# Trap occupancy and the island-density plateau

**Conventions.** Areal densities: $N_0$ adsorption sites, $n_1$ adatoms on the terrace, $n_t$ traps. A trap is one site that binds an adatom more strongly than a terrace site by $E_t>0$. $E_d$ is the terrace hopping barrier, $F$ the flux (atoms per area and time), $m=Ft$ the dose. An island holds two or more atoms.

**Premises.** Adatoms are dilute, $n_1\ll N_0$. Islands neither move nor dissociate. There is no re-evaporation, no coalescence and no direct impingement on islands.

## Problem 1. Occupancy of a trap

An adatom leaves a terrace site at the total rate $\nu e^{-E_d/kT}$ and a trap at the total rate $\nu_t e^{-(E_d+E_t)/kT}$. Find the fraction of traps holding one adatom, among those that are empty or singly filled, when exchange with the terrace is balanced.

**Solution.** Let a trap have $z$ neighbouring sites. Each is occupied with probability $n_1/N_0$, and its adatom hops towards the trap at the rate $(\nu/z)e^{-E_d/kT}$. An empty trap therefore fills at the rate

$$z\,\frac{n_1}{N_0}\,\frac{\nu}{z}\,e^{-E_d/kT}=\nu\,\frac{n_1}{N_0}\,e^{-E_d/kT}.$$

With $n_e$ empty and $n_s$ singly filled traps per area, balance requires

$$n_e\,\nu\frac{n_1}{N_0}e^{-E_d/kT}=n_s\,\nu_t e^{-(E_d+E_t)/kT}
\;\Rightarrow\;\frac{n_s}{n_e}=\frac{\nu}{\nu_t}\,\frac{n_1}{N_0}\,e^{E_t/kT}.$$

The barrier $E_d$ cancels. For equal attempt factors, $\nu_t=\nu$,

$$\boxed{\frac{n_s}{n_e+n_s}=\frac{A}{1+A},\qquad A=\frac{n_1}{N_0}\,e^{E_t/kT}}$$

Traps that already carry an island are not in the denominator.

*Check by counting.* Put $M$ adatoms on $L$ terrace sites and one trap. The statistical weights are $\binom{L}{M}$ for an empty trap and $\binom{L}{M-1}e^{E_t/kT}$ for a filled one. Their ratio is $\frac{M}{L-M+1}e^{E_t/kT}$, which tends to $A$ for $1\ll M\ll L$.

## Problem 2. From trapped adatom to island

Now a second adatom may arrive and turn a filled trap into an island. Let first and second arrivals both have the rate $k=\sigma D n_1$, with capture number $\sigma$ and diffusion coefficient $D$. Hold $n_1$ constant. Find the probability that a trapped adatom is joined before it escapes, and the mean time $\tau$ from empty trap to island.

**Solution.** Without second arrivals the balance of Problem 1 must return, so the release rate is

$$r=\frac{k}{A}=\sigma D N_0e^{-E_t/kT}.$$

A singly filled trap is joined at the rate $k$ and emptied at the rate $r$. The joining probability is

$$\frac{k}{k+r}=\frac{A}{1+A}.$$

Let $\tau_s$ be the mean remaining time from the singly filled state. Then

$$\tau=\frac1k+\tau_s,\qquad \tau_s=\frac{1}{k+r}+\frac{r}{k+r}\,\tau .$$

Inserting the first equation into the second gives $k\tau_s=1+r/k=1+1/A$, hence

$$\boxed{\tau=\frac1k\left(2+\frac1A\right)}$$

For $A\gg1$ the escape probability $1/(1+A)$ vanishes and $\tau\to2/k$: two arrivals suffice.

## Problem 3. The competing process on the terrace

Two terrace adatoms that meet form an island. Find the rate of this homogeneous nucleation and the number of such islands born per area during $\tau$.

**Solution.** There are $n_1^2/2$ pairs per area squared, and the relative motion of two adatoms has the diffusion coefficient $2D$. With the same capture number,

$$\left.\frac{dn}{dt}\right|_{\text{terrace}}=\sigma\,(2D)\,\frac{n_1^2}{2}=\sigma D n_1^2 .$$

At constant $n_1$ the number born during $\tau$ is

$$\sigma Dn_1^2\,\tau=n_1\left(2+\frac1A\right).$$

Terrace islands born during $\tau$ are few compared with the traps if this is small compared with $n_t$. For $A\gg1$ the condition reads $2n_1\ll n_t$.

## Problem 4. Island density against dose

Take $A\gg1$ and drop release. Traps (empty, filled or carrying an island) and terrace islands all capture with the same $\sigma$. Find the island density $n$ at dose $m$.

**Solution.** Let $s$ be the density of all sinks, so $s=n_t$ at $t=0$. Flux and capture balance:

$$F=\sigma D n_1 s\;\Rightarrow\; n_1=\frac{F}{\sigma D s}.$$

Pair formation removes $2\sigma Dn_1^2$ adatoms per area and time, a fraction $2n_1/s$ of the captured ones. The adatom density settles in the time $1/(\sigma Ds)$, which is $n_1/s$ times the arrival time $1/k$. Both effects are dropped under the premise $n_1\ll s$.

Each terrace nucleation adds a sink:

$$\frac{ds}{dt}=\sigma Dn_1^2=\frac{F^2}{\sigma D s^2}
\;\Rightarrow\;\boxed{s^3=n_t^3+\frac{3Fm}{\sigma D}}$$

The mean number of arrivals per trap is $u=\int k\,dt=\int (F/s)\,dt$. Substituting $dt=\sigma Ds^2\,ds/F^2$,

$$u=\frac{\sigma D}{F}\int_{n_t}^{s}s'\,ds'=\frac{\sigma D\,(s^2-n_t^2)}{2F}.$$

For independent arrivals the number per trap is Poisson distributed. A trap has no island if it received none or one, with probability $(1+u)e^{-u}$. Subtracting these traps from the sinks,

$$\boxed{n=s-n_t\,(1+u)\,e^{-u}}$$

## Problem 5. Conditions for the plateau

Choose a tolerance $\varepsilon$. Bound $n/n_t$ when $s\le(1+\varepsilon)n_t$ at dose $m$. Then find the temperatures between which this inequality holds and the escape probability $1/(1+A)$, taken at $s=n_t$, stays at or below $\varepsilon$. Use $D=D_0e^{-E_d/kT}$.

**Solution.** Since $n_t\le s\le(1+\varepsilon)n_t$ during the whole deposition, $u=\int(F/s)\,dt$ is at least $u_-=m/[(1+\varepsilon)n_t]$. The function $(1+u)e^{-u}$ decreases with $u$, so

$$1-(1+u_-)e^{-u_-}\;\le\;\frac{n}{n_t}\;\le\;1+\varepsilon .$$

For $m\gg n_t$ the left side tends to 1. The density then stays at $n_t$ within the tolerance: this is the plateau.

*Lower edge.* The condition on $s$ is $3Fm/(\sigma Dn_t^3)\le(1+\varepsilon)^3-1$. The left side falls as $T$ rises, because $D$ grows. Equality gives

$$kT_{\rm low}=\frac{E_d}{\ln\!\left\{\dfrac{\sigma D_0n_t^3\,[(1+\varepsilon)^3-1]}{3Fm}\right\}} .$$

*Upper edge.* With $n_1=F/(\sigma Dn_t)$,

$$A=\frac{F}{\sigma D_0n_tN_0}\,e^{(E_t+E_d)/kT},$$

which falls as $T$ rises. The condition $1/(1+A)\le\varepsilon$ means $A\ge(1-\varepsilon)/\varepsilon$, so

$$kT_{\rm high}=\frac{E_t+E_d}{\ln\!\left\{\dfrac{\sigma D_0n_tN_0(1-\varepsilon)}{\varepsilon F}\right\}} .$$

Both logarithms are taken to be positive. A plateau window exists if $T_{\rm low}<T_{\rm high}$.

## Problem 6. Au on ion-bombarded graphite

Gold is deposited at 400 K with $F=$ 10¹³ cm$^{-2}$ s$^{-1}$ on graphite whose bombardment defects act as identical traps. Model parameters, all assumed: $n_t=$ 10¹² cm$^{-2}$, $E_t=$ 1.0 eV, $E_d=$ 0.25 eV, $\nu=$ 10¹² s$^{-1}$, $\sigma=$ 5. Adsorption sites are assumed to form a triangular lattice with one site per surface cell of graphite, $a=$ 2.461 Å (compiled value at 300 K, Wikipedia), also used at the deposition temperature. Find $A$, the island density against dose, and the plateau window for $\varepsilon=$ 0.1 at the dose 10¹⁴ cm$^{-2}$.

**Solution.** The surface cell has the area $\sqrt3a^2/2$, so

$$N_0=\frac{2}{\sqrt3\,a^2},$$

which is 1.91 × 10¹⁵ cm$^{-2}$. Hops of length $a$ at the total rate $\nu e^{-E_d/kT}$ give a mean square displacement $a^2\nu e^{-E_d/kT}t=4Dt$. Hence $D_0=a^2\nu/4$, and $D=$ 1.07 × 10⁻⁷ cm$^2$ s$^{-1}$.

**Occupancy.** At $s=n_t$ the adatom density is $n_1=F/(\sigma Dn_t)=$ 1.87 × 10⁷ cm$^{-2}$. This gives

- $A=$ 3.89 × 10⁴, with escape probability $1/(1+A)=$ 2.57 × 10⁻⁵;
- $n_1/n_t=$ 1.87 × 10⁻⁵, as the premise $n_1\ll s$ requires;
- $n_1(2+1/A)/n_t=$ 3.73 × 10⁻⁵ terrace islands per trap during the mean conversion time.

Trapped adatoms are thus joined before they escape, and few terrace islands per trap form during the mean conversion time.

**Density against dose.** The formulas of Problem 4 give:

| $m$ (cm$^{-2}$) | arrivals per trap $u$ | terrace islands $s-n_t$ (cm$^{-2}$) | $n/n_t$ |
|---|---|---|---|
| 10¹² | 1.00 | 1.87 × 10⁷ | 0.2643 |
| 3 × 10¹² | 3.00 | 5.60 × 10⁷ | 0.8009 |
| 10¹³ | 10.0 | 1.86 × 10⁸ | 0.9997 |
| 10¹⁴ | 99.9 | 1.86 × 10⁹ | 1.0019 |

Between the last two rows the dose grows by a factor of 10, while the island density changes by the fraction 0.00218. The added atoms enlarge existing islands.

**Window.** The formulas of Problem 5 give $T_{\rm low}=$ 256 K and $T_{\rm high}=$ 520 K, and the deposition temperature lies between them. At the lower edge, where $D$ is smallest, $n_1/n_t$ is 0.00110, so the premise $n_1\ll s$ holds across the window. With release neglected, the fraction of traps without an island is at most $(1+u_-)e^{-u_-}=$ 3.03 × 10⁻³⁸.

Between $T_{\rm low}$ and $T_{\rm high}$ both the number of terrace islands per trap, $s/n_t-1$, and the escape probability $1/(1+A)$ lie below the tolerance $\varepsilon=$ 0.1; the first exceeds it on the cold side, the second on the hot side. Both are plotted against temperature for $F=$ 10¹³ cm$^{-2}$ s$^{-1}$ and $n_t=$ 10¹² cm$^{-2}$, with $s$ taken at the dose 10¹⁴ cm$^{-2}$ and $A$ at $s=n_t$.

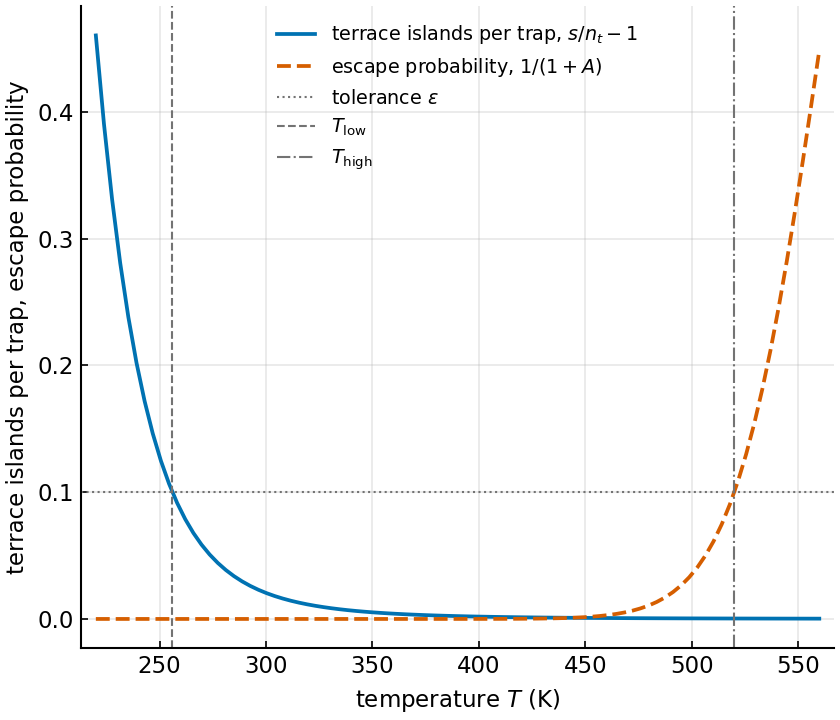

**Result.** In this model the island density at 400 K and the largest dose is 1.002 × 10¹² cm$^{-2}$, against a trap density of 10¹² cm$^{-2}$. The plateau value is set by the traps. 